# How strongly does the gold surface pull? Reading a snap-in curve backwards

**Student:** I have an approach curve of a gold-coated tip over gold in vacuum, and I want the Hamaker constant $H$. The tip jumped into contact, so I'd take the deflection just before the jump and be done.

**Lecturer:** Put the data on the table first, and say what the signs mean.

**Student:** The numbers are made for this exercise and rounded as data are. The stage reading $s$ grows away from the surface. The deflection $\delta$ is positive towards the surface and is counted from the free cantilever.

| Reading | $s$ (nm) | $\delta$ (nm) |
|---|---|---|
| 1, far | 22.00 | 0.39 |
| 2, near | 19.00 | 1.10 |
| 3, last stable | 18.50 | 1.82 |
| 4, next step | 18.40 | in contact |

The spring constant is $k=$ 0.20 N/m with a standard error of 5%, and the tip radius is $R=$ 100 nm with 10%. Each $s$ has a standard error $\sigma_s=$ 0.02 nm, each $\delta$ has $\sigma_\delta=$ 0.01 nm, and all errors are independent.

**Lecturer:** Now the model. The tip is a rigid sphere with $R$ much larger than the gap $z$, and it feels the nonretarded van der Waals attraction $HR/(6z^2)$. A bias cancels any electrostatic force, and the approach is quasi-static, without fluctuations that trigger an early jump. With $d$ the gap the undeflected lever would have, $\delta=d-z$, and force balance reads

$$k(d-z)=\frac{HR}{6z^2}.$$

When does that balance hold the tip?

**Student:** When the spring stiffness beats the gradient of the attraction: $k>HR/(3z^3)$. So stability ends at

$$z_c=\left(\frac{HR}{3k}\right)^{1/3}.$$

Putting $HR=3kz_c^3$ into the balance gives $\delta_c=z_c/2$ and $d_c=3z_c/2$. That proves my point! Since $z_c=2\delta_c$, I get $H=24k\delta_c^3/R$. My last stable deflection gives 2.89 × 10⁻¹⁹ J, and its reading error contributes merely 1.6%.

## Why the last deflection misleads

**Lecturer:** Is your last stable deflection equal to $\delta_c$?

**Student:** It's one step away at most. The step is 0.1 nm.

**Lecturer:** One step in $s$, not in $\delta$. Define $b=\sqrt{HR/(6k)}$. The balance says $\delta=b^2/z^2$, so $z=b\,\delta^{-1/2}$ and

$$d(\delta)=\delta+b\,\delta^{-1/2}.$$

Differentiate it.

**Student:** $d'(\delta)=1-\tfrac12 b\,\delta^{-3/2}$. It vanishes at $\delta_c=(b/2)^{2/3}$. The second derivative there is $\tfrac34 b\,\delta_c^{-5/2}=3/(2\delta_c)$, which is positive. So $d$ has a minimum, and below it there is no equilibrium.

**Lecturer:** Then, to leading order, a stage that stops $\Delta s$ before the jump leaves

$$\Delta s=\frac{3}{4\delta_c}(\delta_c-\delta)^2,\qquad \delta_c-\delta=\sqrt{\frac{4\delta_c\,\Delta s}{3}}.$$

**Student:** A square root. A small step hides a large piece of deflection, and the cube then magnifies it. And since the stable branch has $\delta<\delta_c$, this error has one sign: apart from errors in the readings, $k$ and $R$, my $H$ is a lower bound.

## Two readings, two unknowns

**Student:** But the other readings are no better. I don't know $d$, because I don't know where the surface is on the stage scale.

**Lecturer:** So make that an unknown too. Let $s_0$ be the stage reading at which the undeflected tip would touch, so that $d=s-s_0$. Rearrange the balance.

**Student:**

$$s-\delta=s_0+b\,x,\qquad x=\delta^{-1/2}.$$

That's a straight line! The slope is $b$ and the intercept is $s_0$. With $y=s-\delta$, readings 1 and 2 give

$$b=\frac{y_1-y_2}{x_1-x_2},\qquad s_0=y_2-b\,x_2.$$

I find $b=$ 5.73 nm$^{3/2}$ and $s_0=$ 12.44 nm.

**Lecturer:** And the physical quantities?

**Student:** From the definition of $b$,

$$H=\frac{6kb^2}{R},\qquad z_c=(2b^2)^{1/3}.$$

So $H=$ 3.94 × 10⁻¹⁹ J and $z_c=$ 4.03 nm. My shortcut gave 0.74 of this $H$. The critical deflection is 2.02 nm, while my last stable reading was 1.82 nm.

But two readings fit any two parameters. That proves nothing.

**Lecturer:** Right, so predict something you didn't fit. Where should the jump occur?

**Student:** At $s_c=s_0+3z_c/2=$ 18.49 nm. The tip was still stable at 18.50 nm and in contact at 18.40 nm. The prediction falls between them.

The stage reading $s=s_0+\delta+b\,\delta^{-1/2}$ at equilibrium is plotted against the deflection $\delta$, with $s_0=$ 12.44 nm and $b=$ 5.73 nm$^{3/2}$ held fixed at the values from readings 1 and 2. The curve is flat around its minimum at $\delta_c$, where the stable branch on the left ends. Reading 3, which wasn't fitted, lies close to the curve and almost at the height of the minimum, yet its deflection is clearly short of $\delta_c$.

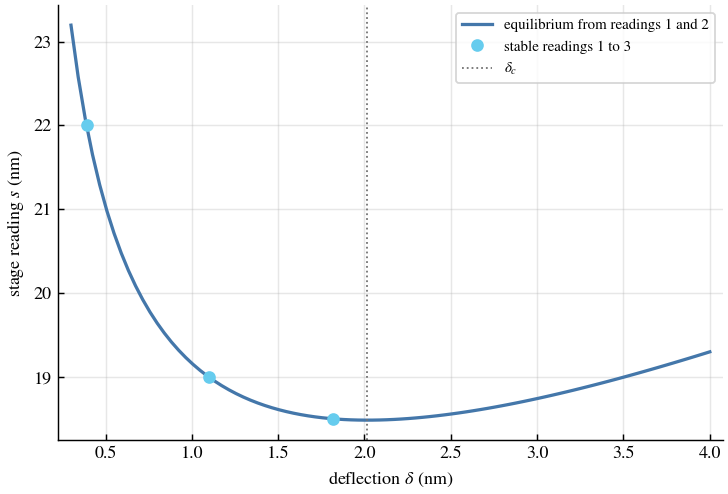

## Carrying the errors through

**Student:** It might be luck. How uncertain is that prediction?

**Lecturer:** Vary the line equation for reading $i$. Mind that $\delta_i$ sits on both sides.

**Student:** The left side changes by $ds_i-d\delta_i$. On the right, $b\,dx_i=-\tfrac12 b\,\delta_i^{-3/2}d\delta_i=-\dfrac{z_i}{2\delta_i}d\delta_i$, with $z_i=b\,x_i$. Collecting terms,

$$ds_0+x_i\,db=u_i,\qquad u_i=ds_i+g_i\,d\delta_i,\qquad g_i=\frac{z_i}{2\delta_i}-1.$$

Here $g_1=$ 10.8 and $g_2=$ 1.48. At the jump $z=2\delta$, so $g$ would vanish.

**Lecturer:** Subtract the two equations, then use independence.

**Student:**

$$db=\frac{u_1-u_2}{x_1-x_2},\qquad \sigma_b=\frac{\sqrt{\sigma_{u1}^2+\sigma_{u2}^2}}{x_1-x_2},\qquad \sigma_{ui}^2=\sigma_s^2+g_i^2\sigma_\delta^2.$$

That makes $\sigma_b/b=$ 3.0%. The far deflection contributes more variance than the other three readings together.

**Lecturer:** Now $H$ and $z_c$.

**Student:** $H$ goes as $kb^2/R$ and $z_c$ as $b^{2/3}$, so

$$\left(\frac{\sigma_H}{H}\right)^2=\left(\frac{2\sigma_b}{b}\right)^2+\left(\frac{\sigma_k}{k}\right)^2+\left(\frac{\sigma_R}{R}\right)^2,\qquad \frac{\sigma_{z_c}}{z_c}=\frac23\,\frac{\sigma_b}{b}.$$

The relative errors are 13% for $H$ and 2.0% for $z_c$. Why does $z_c$ escape the errors of $k$ and $R$?

**Lecturer:** Because the curve depends on $H$, $R$ and $k$ through $b$ alone. It fixes the combination $HR/k$, and that is all $z_c$ needs. To separate $H$ you must bring in $k$ and $R$ from elsewhere.

**Student:** For the jump position I'd add the errors of $s_0$ and $3z_c/2$ in quadrature.

**Lecturer:** They come from the same two readings, so they aren't independent. Since $3z_c/2$ goes as $b^{2/3}$, its change is $(z_c/b)\,db=x_c\,db$ with $x_c=\delta_c^{-1/2}$.

**Student:** Then $ds_c=ds_0+x_c\,db$, which is the shift of the fitted line at $x_c$:

$$ds_c=\lambda u_1+(1-\lambda)u_2,\qquad \lambda=\frac{x_c-x_2}{x_1-x_2}.$$

With $\lambda=$ −0.385, the standard error is

$$\sigma_{s_c}=\sqrt{\lambda^2\sigma_{u1}^2+(1-\lambda)^2\sigma_{u2}^2},$$

or 0.054 nm. Setting $x_c$ to zero in $\lambda$ gives the error of $s_0$, 0.17 nm. So the jump is located better than the surface itself.

**Lecturer:** State your result.

**Student:** For these made-up data, $H=$ (3.9 ± 0.5) × 10$^{-19}$ J, $s_0=$ 12.44 ± 0.17 nm and $z_c=$ 4.03 ± 0.08 nm. The predicted jump at 18.49 ± 0.05 nm agrees with the observed interval.